\section{Optimum free calcium for fluoride precipitation}

Calcium chloride precipitates fluoride from an effluent as CaF$_2$, and the calcium left in solution binds part of the remaining fluoride in the ion pair CaF$^+$. The first effect lowers the dissolved fluoride and the second raises it, so there is an optimum. To turn this optimum into a dose, calcium must be counted in all its forms.

\subsection{Premises and equilibrium}

The effluent carries its fluoride as NaF and also contains NaCl. Calcium is dosed as CaCl$_2$. Every concentration refers to the final mixed volume and is divided by $c^\circ=1$ mol/L, so the symbols below are pure numbers. They are

\begin{itemize}
\item $c$, free calcium Ca$^{2+}$;
\item $f$, free fluoride F$^-$;
\item $p$, the ion pair CaF$^+$;
\item $s$, precipitated CaF$_2$, in moles per litre of mixture;
\item $A$, added calcium, and $F_0$, total fluoride.
\end{itemize}

The pH is taken high enough to leave protonated fluoride out of the balances. Hydroxide, hydroxo complexes, further ion pairs and further solids are left out as well. The temperature is fixed, and the NaCl content is adjusted at each dose so that the final ionic strength is 0.5 mol/L. The conditional constants, written in concentrations at this ionic strength, are taken to be the same for all doses:
\begin{equation}
K_s=c f^2,\qquad K_1=\frac{p}{c f}.
\label{eq:constants}
\end{equation}
The first relation holds while solid CaF$_2$ is present at equilibrium. The model uses the assumed values $K_s=$ 2 × 10⁻¹⁰ and $K_1=$ 10. The total fluoride is $F_0=$ 0.15, that is, 150 mmol/L.

From Eq.~\eqref{eq:constants}, $f=\sqrt{K_s/c}$ and $p=K_1\sqrt{K_s c}$. The dissolved fluoride $F_T=f+p$ is therefore
\begin{equation}
F_T(c)=\sqrt{K_s}\left(c^{-1/2}+K_1c^{1/2}\right).
\label{eq:FT}
\end{equation}
The variable in this equation is free calcium.

\subsection{A wrong attempt}

\textbf{The following attempt is wrong, and so is the dose it reaches.}

The added calcium is what the operator controls, so the attempt sets
\begin{equation}
c=A \qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
and writes Eq.~\eqref{eq:FT} as
\begin{equation}
F_T=\sqrt{K_s}\left(A^{-1/2}+K_1A^{1/2}\right)\qquad\text{(wrong)}.
\end{equation}
Setting the derivative with respect to $A$ to zero gives
\begin{equation}
-\frac12A^{-3/2}+\frac{K_1}{2}A^{-1/2}=0,
\qquad
A_{\mathrm w}=\frac1{K_1}\qquad\text{(wrong)}.
\label{eq:wrongdose}
\end{equation}
The attempt thus recommends 100 mmol/L of added calcium and predicts a dissolved fluoride of $2\sqrt{K_sK_1}$, which is 89.4 $\mu$mol/L.

\subsection{The symptom}

The recommended dose does not contain $F_0$, although each mole of precipitated CaF$_2$ consumes one mole of calcium. A calcium account turns this suspicion into a contradiction. The attempt claims a free calcium of $1/K_1$. Equation~\eqref{eq:constants} then gives $p=\sqrt{K_sK_1}$, and the fluoride missing from solution requires
\begin{equation}
s=\frac{F_0-2\sqrt{K_sK_1}}2.
\end{equation}
The calcium in the three forms adds up to
\begin{equation}
c+p+s=\frac1{K_1}+\sqrt{K_sK_1}+\frac{F_0}{2}-\sqrt{K_sK_1}
=\frac1{K_1}+\frac{F_0}{2}.
\label{eq:symptom}
\end{equation}
The added amount was $1/K_1$. The claimed final state therefore contains $F_0/2$ more calcium than was supplied: 175 mmol/L is accounted for, against 100 mmol/L added.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:wrong}. Added calcium is distributed over three forms,
\begin{equation}
A=c+p+s,
\label{eq:cabalance}
\end{equation}
and Eq.~\eqref{eq:wrong} drops two of them. The equilibrium expression \eqref{eq:FT} is sound, as is its minimisation with respect to $c$. What fails is the reading of the resulting free calcium as a dose.

\subsection{The mended derivation}

\paragraph{Minimum in free calcium.}
Completing the square in Eq.~\eqref{eq:FT} gives
\begin{equation}
F_T(c)-2\sqrt{K_sK_1}
=\sqrt{\frac{K_s}{c}}\left(1-\sqrt{K_1c}\right)^2\ge0.
\label{eq:square}
\end{equation}
Equality requires $K_1c=1$. Hence
\begin{equation}
c_{\mathrm{opt}}=\frac1{K_1},\qquad
F_{\min}=2\sqrt{K_sK_1}.
\label{eq:minimum}
\end{equation}
At this point $p=f$, so half of the dissolved fluoride is free and half is paired. Because $F_{\min}$ is positive, no calcium excess within the premises removes all fluoride from solution.

\paragraph{From free calcium to dose.}
The fluoride balance is
\begin{equation}
F_0=f+p+2s.
\label{eq:fbalance}
\end{equation}
Solving it for $s$ and inserting the result in Eq.~\eqref{eq:cabalance} yields
\begin{align}
A(c)&=c+p+\frac{F_0-f-p}{2}
=\frac{F_0}{2}+c+\frac{p-f}{2}\nonumber\\
&=\frac{F_0}{2}+c+\frac{\sqrt{K_s}}2
\left(K_1c^{1/2}-c^{-1/2}\right).
\label{eq:dose}
\end{align}
Its derivative,
\begin{equation}
\frac{dA}{dc}=1+\frac{\sqrt{K_s}}4
\left(K_1c^{-1/2}+c^{-3/2}\right),
\end{equation}
is positive. Each dose that leaves solid CaF$_2$ thus belongs to one value of free calcium, and the minimum over $c$ is also the minimum over these doses. At a dose that leaves no solid, all fluoride is dissolved and $F_T=F_0$. For $F_0>F_{\min}$, which holds here, such a dose cannot do better.

At the optimum $p=f$, the last term of Eq.~\eqref{eq:dose} vanishes, and the dose is
\begin{equation}
\boxed{A_{\mathrm{opt}}=\frac{F_0}{2}+\frac1{K_1}}.
\label{eq:optdose}
\end{equation}
The first term is the stoichiometric demand of the total fluoride, and the second is the optimum free calcium. The calcium in the ion pairs adds no further term: the $p$ moles of calcium held in CaF$^+$ are offset by the $(f+p)/2=p$ moles that the dissolved fluoride does not consume as CaF$_2$.

\paragraph{Consistency with the ionic strength.}
Let $n$ be the sodium concentration. Charge balance fixes the chloride concentration at $n+2c+p-f$. The ionic strength, divided by $c^\circ$, is then
\begin{equation}
I=\frac12\left[n+(n+2c+p-f)+4c+p+f\right]=n+3c+p.
\label{eq:ionic}
\end{equation}
The NaF in the effluent brings in sodium equal to $F_0$, so $n\ge F_0$. The optimum can therefore be reached at the stated ionic strength if
\begin{equation}
I\ge F_0+\frac3{K_1}+\sqrt{K_sK_1}.
\end{equation}
The model meets this condition. At the mended dose the sodium concentration is 200 mmol/L, which exceeds the free calcium. Of this sodium, 50.0 mmol/L comes from NaCl in the mixture and the rest from NaF. Precipitation replaces the fluoride that accompanied this sodium by chloride, so the treated effluent is rich in NaCl.

\subsection{The size of the error}

The wrong dose is too small by
\begin{equation}
A_{\mathrm{opt}}-A_{\mathrm w}=\frac{F_0}{2},
\end{equation}
which is 75 mmol/L, or 42.9 percent of the mended dose.

The dissolved fluoride it leaves follows from the full balance. With $x=K_1c$ and $\varepsilon=K_1\sqrt{K_sK_1}$, multiplying Eq.~\eqref{eq:dose} by $K_1$ gives
\begin{equation}
K_1\left(A-\frac{F_0}{2}\right)
=x+\frac{\varepsilon}{2}\left(x^{1/2}-x^{-1/2}\right).
\label{eq:scaled}
\end{equation}
For $A=A_{\mathrm w}$ the left side is $1-K_1F_0/2$. The right side increases with $x$ and equals 1 at $x=1$, so the solution has $x<1$: the wrong dose leaves less free calcium than the optimum. Equation~\eqref{eq:FT} divided by $F_{\min}$ then gives the penalty,
\begin{equation}
\frac{F_T}{F_{\min}}=\frac12\left(x^{1/2}+x^{-1/2}\right).
\label{eq:penalty}
\end{equation}
Here $x=$ 0.250, and the dissolved fluoride is 112 $\mu$mol/L instead of 89.4 $\mu$mol/L. This is an excess of 24.9 percent over the minimum.

The dissolved fluoride from the full balance is still falling steeply at $A_{\mathrm w}$, where the curve of the wrong attempt has its minimum, and it levels off towards its own minimum at $A_{\mathrm{opt}}$. Both curves are plotted against the added calcium, with the total fluoride fixed at 150 mmol/L, the ionic strength at 0.5 mol/L, and the constants at $K_s=$ 2 × 10⁻¹⁰ and $K_1=$ 10.

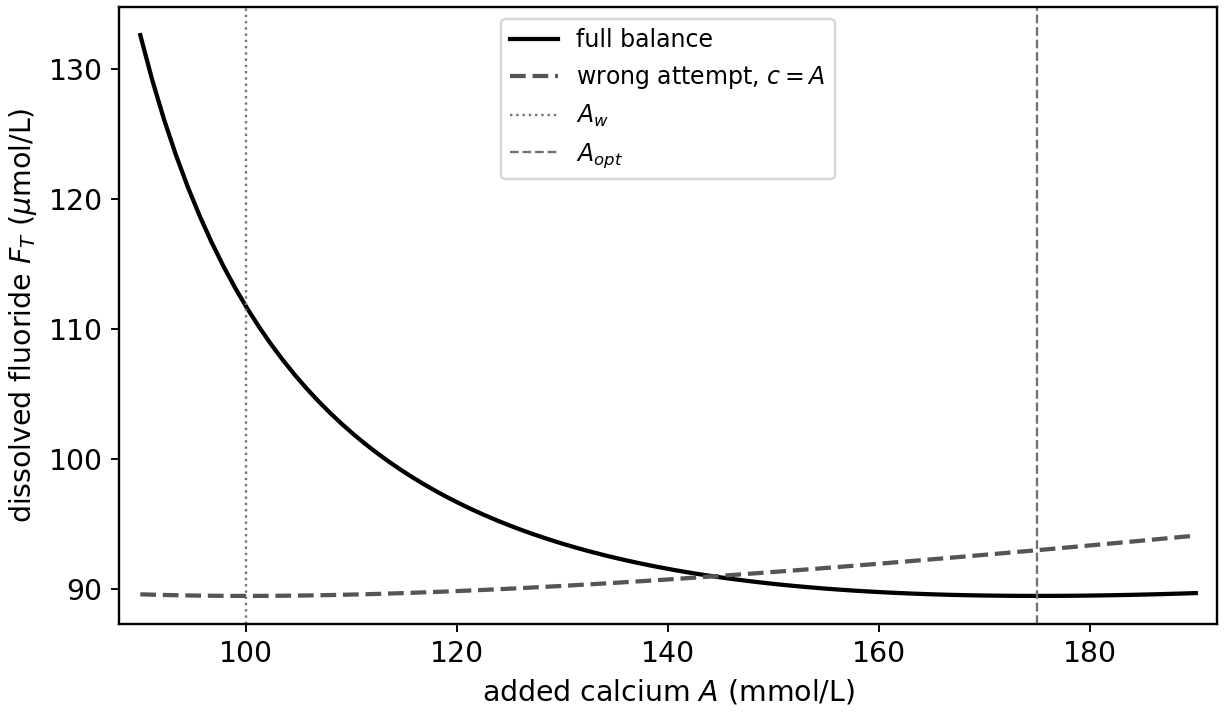

The following account lists all amounts in mmol/L. The first column of numbers is the state claimed by the wrong attempt, the second the equilibrium state at the same dose, and the third the state at the mended dose.

\begin{center}
\begin{tabular}{lrrr}
\hline
Quantity & Claimed & Wrong dose & Mended dose\\
\hline
Added calcium $A$ & 100.000 & 100.000 & 175.000\\
Free calcium $c$ & 100.000 & 25.034 & 100.000\\
Ion pair $p$ & 0.045 & 0.022 & 0.045\\
Solid CaF$_2$, $s$ & 74.955 & 74.944 & 74.955\\
Sum $c+p+s$ & 175.000 & 100.000 & 175.000\\
Dissolved fluoride $F_T$ & 0.089 & 0.112 & 0.089\\
\hline
\end{tabular}
\end{center}

The claimed state and the mended state agree in every form of calcium and fluoride. They differ in the added calcium, and the mended dose is the one that closes the account.

Equation~\eqref{eq:penalty} is unchanged when $x$ is replaced by $1/x$. A dissolved fluoride above the minimum therefore corresponds to two values of free calcium, one below and one above the optimum, and by itself does not tell whether calcium is lacking or in excess. The ionic strength settles the matter here. Since $n$ and $p$ are positive, Eq.~\eqref{eq:ionic} requires $c<I/3$, and the upper value, 399 mmol/L, violates this bound. Calcium is lacking.

The error grows sharply once the fluoride exceeds what the wrong dose can precipitate. Because $s\le A_{\mathrm w}=1/K_1$, the fluoride balance gives
\begin{equation}
F_T=F_0-2s\ge F_0-\frac2{K_1}.
\label{eq:bound}
\end{equation}
Consider a second effluent with 250 mmol/L of total fluoride, at the same ionic strength and with the same assumed constants. The attempt again recommends 100 mmol/L of calcium and again predicts 89.4 $\mu$mol/L of dissolved fluoride. The full balance gives 50.0 mmol/L, which is 559 times the prediction. In this case the dose is below the stoichiometric demand $F_0/2$, and the shortage of calcium leaves fluoride in solution that the ion pair has no part in holding there.